Dear colleague,

Of the signal power that your GaAs mixer diode absorbs, one part reaches the nonlinear resistance of the barrier and the rest heats the series resistance. The division depends on the bias, and at fixed capacitance and series resistance there is one bias at which the lost share is smallest. I have set the calculation out as a problem with your numbers, followed by its solution.

## The problem

A GaAs Schottky mixer diode receives a small signal at the frequency $f$ = 600 GHz. Its junction capacitance is $C_j$ = 1 fF, its series resistance is $R_s$ = 15 Ω and its temperature is $T$ = 300 K. For the saturation current take the assumed value $I_s$ = 10⁻¹⁵ A. The diode is a lumped model, so no bulk constant of GaAs enters and the results are those of the model. Its premises are these.

1. The current over the barrier is thermionic emission with Boltzmann statistics. The barrier height seen from the metal is independent of bias, and the current follows the junction voltage without delay.
2. The barrier is in parallel with the lossless differential capacitance $C_j$, and this pair is in series with $R_s$. Both $R_s$ and $C_j$ are independent of frequency and of bias, except that $C_j$ varies with bias in part (g).
3. A source of constant direct current $I_b$ sets the operating point and takes no signal current. The signal source passes no direct current.
4. The signal is a single sinusoid, and its amplitude across the junction is small compared with the thermal voltage $V_T=k_BT/q$, where $q$ is the elementary charge. No local oscillator modulates the junction, so the loss to be found belongs to a fixed operating point and includes no frequency conversion.

**(a)** Find the small-signal junction resistance $R_j$ as a function of $I_b$.

**(b)** Derive the parasitic loss $L$, the ratio of the signal power absorbed by the whole diode to the signal power absorbed in $R_j$.

**(c)** Find the minimum of $L$, and the resistance, current and voltage at which it is reached.

**(d)** Find the range of bias currents in which the loss stays within 0.1 dB of its minimum.

**(e)** Find the impedance of the diode at the optimum. What is the best bias if the diode is instead driven directly by a source of real impedance $R_g$ = 50 Ω?

**(f)** For an absorbed power $P_{\rm abs}$ = 10 nW at the optimum, find the division of the power, the junction voltage amplitude and the shift of the direct voltage.

**(g)** Let the capacitance rise with the junction bias $V_b$ as $C_j\exp[\sigma(V_b-V_{\rm opt})/V_T]$, where $V_{\rm opt}$ is the voltage found in (c) and $\sigma$ = 0.1 is an assumed parameter. Where is the minimum now?

I count forward voltage and forward current as positive. A signal quantity is the real part of its complex peak amplitude times $e^{i\omega t}$, with $\omega=2\pi f$. An element with voltage amplitude $V_1$ and current amplitude $I_1$ then absorbs the mean power $\tfrac12\mathrm{Re}(V_1I_1^*)$. A power ratio $L$ expressed in decibels is $10\log_{10}L$.

## The solution

### (a) The resistance of the barrier

Let $V$ be the voltage across the junction itself, without the drop in $R_s$. A forward voltage lowers the barrier for electrons leaving the semiconductor by $qV$, which multiplies their flux by the Boltzmann factor $e^{V/V_T}$. The opposite flux, from the metal, meets an unchanged barrier. The two fluxes cancel at $V=0$, where each carries the current $I_s$, so the net current over the barrier is

$$I(V)=I_s\left(e^{V/V_T}-1\right). \tag{1}$$

At your temperature $V_T$ = 25.9 mV. Put $V=V_b+v$, with $I(V_b)=I_b$, and expand in the small voltage $v$:

$$I(V_b+v)-I_b=(I_b+I_s)\left(\frac{v}{V_T}+\frac{v^2}{2V_T^2}+\dots\right). \tag{2}$$

The linear term is the current through a resistance

$$R_j=\frac{V_T}{I_b+I_s}. \tag{3}$$

As $I_b$ runs upward from $-I_s$, this resistance passes through every positive value. We may therefore treat $R_j$ as a free variable, find its best value, and convert that value into a bias current afterwards.

### (b) The division of the power

Choose the origin of time so that the amplitude $V_1$ of the junction voltage is real and positive. The barrier carries the conduction current $V_1/R_j$ and the capacitance carries the displacement current $i\omega C_jV_1$. Their sum flows through the series resistance:

$$I_1=V_1\left(\frac{1}{R_j}+i\omega C_j\right). \tag{4}$$

The two currents are a quarter period out of phase, so their squares add in $|I_1|^2$. The capacitance absorbs no mean power, because its current is in quadrature with its voltage. The mean powers in the two resistances are

$$P_j=\frac{V_1^2}{2R_j},\qquad P_s=\frac12|I_1|^2R_s=\frac{V_1^2R_s}{2}\left(\frac{1}{R_j^2}+\omega^2C_j^2\right). \tag{5}$$

The diode absorbs $P_{\rm abs}=P_j+P_s$. On dividing by $P_j$ the amplitude cancels, and we have

$$\boxed{L=\frac{P_{\rm abs}}{P_j}=1+\frac{R_s}{R_j}+(\omega C_j)^2R_sR_j.} \tag{6}$$

Each term is a pure number, since $\omega C_j$ has the unit $\Omega^{-1}$. The term $R_s/R_j$ is the heat that the conduction current leaves in $R_s$, per unit of power delivered to the barrier. The last term is the corresponding heat of the displacement current.

These two terms pull the bias in opposite directions. To deliver a given $P_j$, the squared amplitude of the conduction current must be $2P_j/R_j$, which grows as $R_j$ is lowered. The squared voltage amplitude must be $2P_jR_j$, which grows as $R_j$ is raised and drives more current through the capacitance.

### (c) The minimum

Hold $\omega$, $C_j$ and $R_s$ fixed and complete the square in (6):

$$L=1+2\omega C_jR_s+\frac{R_s}{R_j}\left(1-\omega C_jR_j\right)^2. \tag{7}$$

For positive $R_j$ the last term is non-negative, and it has a single zero. The minimum over all positive $R_j$, and the resistance $R_0$ at which it is reached, are therefore

$$\boxed{L_{\min}=1+2\omega C_jR_s\qquad\text{at}\qquad R_j=R_0=\frac{1}{\omega C_j}.} \tag{8}$$

The series resistance sets the depth of the minimum but has no influence on its position. At $R_j=R_0$ the conduction and displacement currents have equal amplitudes, and each contributes the same amount to the loss, namely

$$a=\omega C_jR_s=\frac{R_s}{R_0}.$$

Your angular frequency is $\omega$ = 3.77 × 10¹² s⁻¹. With $C_j$ = 1 fF it gives $R_0$ = 265.3 Ω, and hence

$$a=\frac{15\ \Omega}{265.3\ \Omega}=0.0565,\qquad L_{\min}=1+2a=1.113.$$

This is a loss of 0.465 dB. The barrier receives 89.8 % of the absorbed power, and the series resistance takes the remaining 10.2 %.

The bias current follows from (3):

$$I_{\rm opt}=\frac{V_T}{R_0}-I_s=\frac{25.85\ \mathrm{mV}}{265.3\ \Omega}-I_s=97.5\ \mu\mathrm{A}. \tag{9}$$

The assumed saturation current is a fraction 1.0 × 10⁻¹¹ of this, so it does not affect the figures shown. It does enter the junction voltage, which by (1) is

$$V_{\rm opt}=V_T\ln\frac{V_T}{R_0I_s}=0.654\ \mathrm{V}.$$

The voltage at the terminals is higher by $I_{\rm opt}R_s$ = 1.46 mV. Without bias the same model has $R_j=V_T/I_s$ = 2.6 × 10¹³ Ω, and (6) gives a loss of 97.4 dB, dominated by the displacement term.

The two parasitic elements enter $L_{\min}$ through their product. Defining the cutoff frequency $f_c=1/(2\pi R_sC_j)$, which is 10.6 THz for your diode, we can write

$$L_{\min}=1+\frac{2f}{f_c}. \tag{10}$$

At $f=f_c/2$, therefore, the best bias delivers half of the absorbed power to the barrier. Equation (10) is linear in frequency although (6) is quadratic, because the best resistance falls as $1/f$. If you double the frequency and leave the bias alone, the displacement term is multiplied by four and $L=1+5a$ = 1.283. If you also halve $R_j$, you reach the new minimum, $1+4a$ = 1.226.

### (d) The width of the minimum

Measure the junction resistance in units of its best value, $x=R_j/R_0$. Equation (6) becomes

$$L=1+a\left(\frac1x+x\right). \tag{11}$$

This is unchanged when $x$ is replaced by $1/x$: a resistance too large by some factor costs as much as one too small by the same factor. The table lists the two contributions, with the bias current from (3).

| $x$ | $R_j$ (Ω) | $I_b$ (µA) | conduction, $a/x$ | displacement, $ax$ | $L$ (dB) |
|---|---|---|---|---|---|
| 1/10 | 26.5 | 975 | 0.565 | 0.00565 | 1.96 |
| 1/3 | 88.4 | 292 | 0.170 | 0.0188 | 0.750 |
| 1 | 265 | 97.5 | 0.0565 | 0.0565 | 0.465 |
| 3 | 796 | 32.5 | 0.0188 | 0.170 | 0.750 |
| 10 | 2653 | 9.75 | 0.00565 | 0.565 | 1.96 |

An allowance of 0.1 dB means $L\le rL_{\min}$, with $r$ = 1.023. By (11) the edges of the allowed range satisfy $x+1/x=2b$, where $b=(rL_{\min}-1)/(2a)$ = 1.229. The roots of this quadratic equation are

$$x_\pm=b\pm\sqrt{b^2-1}, \tag{12}$$

that is, $x_-$ = 0.514 and $x_+$ = 1.94. The junction resistance may lie between 136 Ω and 516 Ω, and the bias current between 50.1 µA and 189 µA. You can thus miss the best current by nearly a factor of two in either direction and remain within the allowance.

### (e) The impedance and the source

The ratio $L$ refers to the power that the diode absorbs. To relate it to the power that a source offers, we need the impedance at the terminals. By (4) it is

$$Z=R_s+\frac{V_1}{I_1}=R_s+\frac{R_j\,(1-i\omega C_jR_j)}{1+(\omega C_jR_j)^2}. \tag{13}$$

At the optimum $\omega C_jR_j=1$, so that

$$Z=R_s+\frac{R_0}{2}-i\,\frac{R_0}{2}=\left(147.6-132.6\,i\right)\Omega.$$

In this series form the same current passes through $R_s$ and through the effective junction resistance $R_0/2$. The powers are in the ratio of these resistances, which gives $L=1+2R_s/R_0$, in agreement with (8).

Now connect a source of open-circuit amplitude $V_g$ and impedance $Z_g$, with positive real part $R_g$. It drives the current $V_g/(Z_g+Z)$, so the diode absorbs $|V_g|^2\,\mathrm{Re}Z/(2|Z_g+Z|^2)$. As a fraction of the available power $P_{\rm av}=|V_g|^2/(8R_g)$ this is

$$M=\frac{P_{\rm abs}}{P_{\rm av}}=\frac{4R_g\,\mathrm{Re}Z}{|Z_g+Z|^2}=1-\frac{|Z_g-Z^*|^2}{|Z_g+Z|^2}. \tag{14}$$

The last form shows that $M\le1$, with equality at the conjugate match $Z_g=Z^*$. The total loss from source to barrier, $K=P_{\rm av}/P_j=L/M$, therefore obeys $K\ge L\ge L_{\min}$. No choice of source impedance brings it below (8). To reach (8) you need both the bias (9) and a source of resistance 147.6 Ω with an inductive reactance of 132.6 Ω.

If the diode is kept at $I_{\rm opt}$ and driven directly from the real source of 50 Ω, equation (14) gives $M$ = 0.521, and the total loss is $K$ = 2.14, or 3.30 dB. For this source a different bias does better. Write $\rho=R_g+R_s$ for the whole resistance in series with the junction. Then $V_g=V_1+\rho I_1$, and (4) and (5) give

$$K=\frac{R_j}{4R_g}\left|1+\frac{\rho}{R_j}+i\omega C_j\rho\right|^2=\frac{1}{4R_g}\left[2\rho+\frac{\rho^2}{R_j}+\left(1+\omega^2C_j^2\rho^2\right)R_j\right]. \tag{15}$$

As in (6), one term falls as $1/R_j$ and another rises as $R_j$, and their sum is least when they are equal. Hence

$$K_{\min}=\frac{\rho}{2R_g}\left(1+\sqrt{1+\omega^2C_j^2\rho^2}\right)\qquad\text{at}\qquad R_j=\frac{\rho}{\sqrt{1+\omega^2C_j^2\rho^2}}. \tag{16}$$

With $\rho$ = 65 Ω the best resistance is 63.1 Ω, the bias current is 409 µA, and $K_{\min}$ = 1.32, or 1.20 dB. At this point the parasitic loss has risen to $L$ = 1.25, while the absorbed fraction has improved to $M$ = 0.948. A bias sweep that maximises the power in the barrier with this fixed source finds (16). A sweep in which you restore the conjugate match at each bias finds (8).

The bias current runs along the logarithmic axis of the plot, which shows both sweeps at $f$ = 600 GHz, $C_j$ = 1 fF, $R_s$ = 15 Ω and $T$ = 300 K. With the match restored at each bias, the loss is $L$ from (6), which has a broad minimum of 0.465 dB at 97.5 µA; with the fixed source of 50 Ω it is $K$ from (15), whose minimum of 1.20 dB lies at 409 µA. The vertical gap between the curves is the mismatch loss, $-10\log_{10}M$.

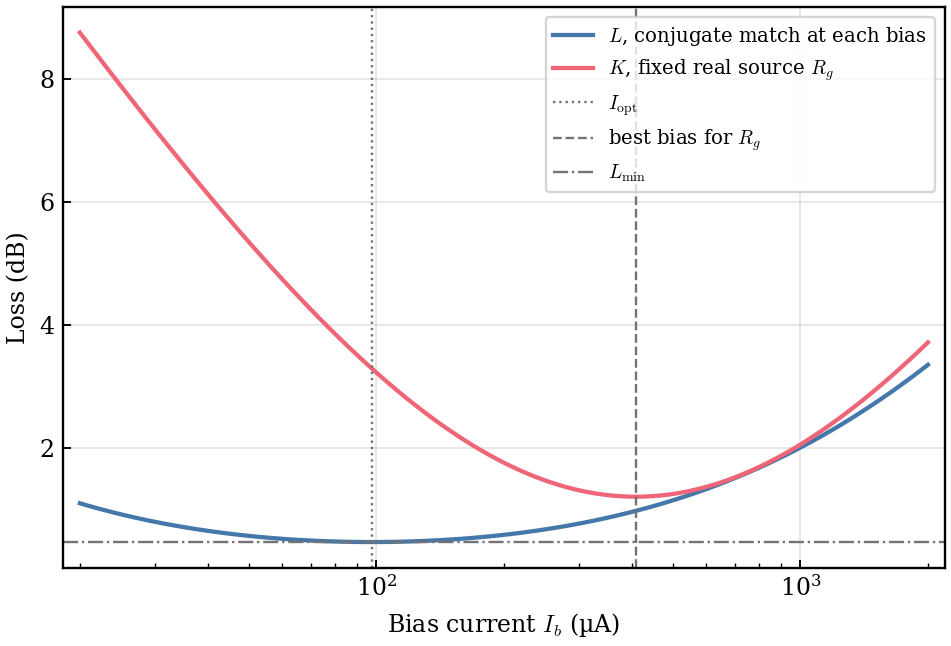

### (f) Powers and voltages at the optimum

Of the absorbed 10 nW, the barrier receives $P_j=P_{\rm abs}/L_{\min}$ = 8.98 nW. By (5) the amplitude of the junction voltage is

$$V_1=\sqrt{2R_0P_j}=\sqrt{2\times265.3\ \Omega\times8.98\ \mathrm{nW}}=2.18\ \mathrm{mV}.$$

By (4) the current amplitude at the terminals is $|I_1|=\sqrt2\,V_1/R_0$ = 11.6 µA. It leaves $P_s=\tfrac12|I_1|^2R_s$ = 1.02 nW in the series resistance, which is the balance of the absorbed power. The ratio $V_1/V_T$ is 0.0844, less than a tenth, as a check on premise 4. At the crest of the signal the quadratic term of (2) is $V_1/(2V_T)$ = 4.2 % of the linear term.

That quadratic term lets you measure $P_j$ at any bias. To second order in $V_1$, the voltage $v$ consists of $V_1\cos\omega t$, a constant shift $\Delta V$, and a second harmonic of zero mean, the last two being of order $V_1^2$. The capacitance carries no mean current in a periodic state, and the bias source holds the total direct current fixed. The time average of (2) must therefore vanish. Since the mean of $\cos^2\omega t$ is 1/2,

$$\frac{\Delta V}{V_T}+\frac{V_1^2}{4V_T^2}=0,\qquad\Delta V=-\frac{V_1^2}{4V_T}=-\frac{R_jP_{\rm abs}}{2V_TL}. \tag{17}$$

The mean drop across $R_s$ is unchanged, so the same shift appears at the terminals. At the optimum and the given power it is $\Delta V$ = −46.1 µV.

At fixed absorbed power, $|\Delta V|$ is proportional to

$$\frac{R_j}{L}=\left(\frac{1}{R_j}+\frac{R_s}{R_j^2}+\omega^2C_j^2R_s\right)^{-1},$$

which rises steadily with $R_j$. The voltage shift itself thus has no peak at $R_0$. To locate the minimum of the loss, take $R_j$ from (3) and form $L=R_jP_{\rm abs}/(2V_T|\Delta V|)$ at each bias. By (6), a plot of $(L-1)R_j$ against $R_j^2$ is then a straight line with intercept $R_s$ and slope $(\omega C_j)^2R_s$, from which you obtain both parasitic elements at the signal frequency.

### (g) A capacitance that follows the bias

Equation (6) holds at each operating point, provided that we insert the differential capacitance at that point. The minimisation changes, because a change of bias now moves the capacitance together with $R_j$. Keep $C_j$, $R_0$ and $a$ for the values of part (c). Equations (1) and (3) give $x=R_j/R_0=\exp[-(V_b-V_{\rm opt})/V_T]$, so the assumed capacitance is $C_jx^{-\sigma}$, and

$$L=1+a\left(\frac1x+x^{1-2\sigma}\right),\qquad\frac{dL}{dx}=\frac{a}{x^2}\left[(1-2\sigma)\,x^{2-2\sigma}-1\right]. \tag{18}$$

For $0\le\sigma<1/2$ the square bracket rises steadily from $-1$ and crosses zero once. There is therefore a single minimum, with

$$x_\sigma=(1-2\sigma)^{-1/(2-2\sigma)},\qquad L_\sigma=1+\frac{a}{x_\sigma}\,\frac{2-2\sigma}{1-2\sigma}. \tag{19}$$

At $\sigma=0$ this returns (8). For the assumed $\sigma$ = 0.1 it gives $x_\sigma$ = 1.13, a junction resistance of 300 Ω and a bias current of 86.1 µA, which lies inside the range found in (d). The loss is $L_\sigma$ = 1.1124, compared with $L_{\min}$ = 1.1131 at fixed capacitance.

The new minimum is the lower of the two because reducing the current has also reduced the capacitance, to 0.988 fF. It respects the bound (8) evaluated with that capacitance, which is 1.1117. In this model, keeping the bias at the value $I_{\rm opt}$ = 97.5 µA of part (c) leaves you with a parasitic loss of 0.465 dB, which is 0.0027 dB above the least that any bias gives.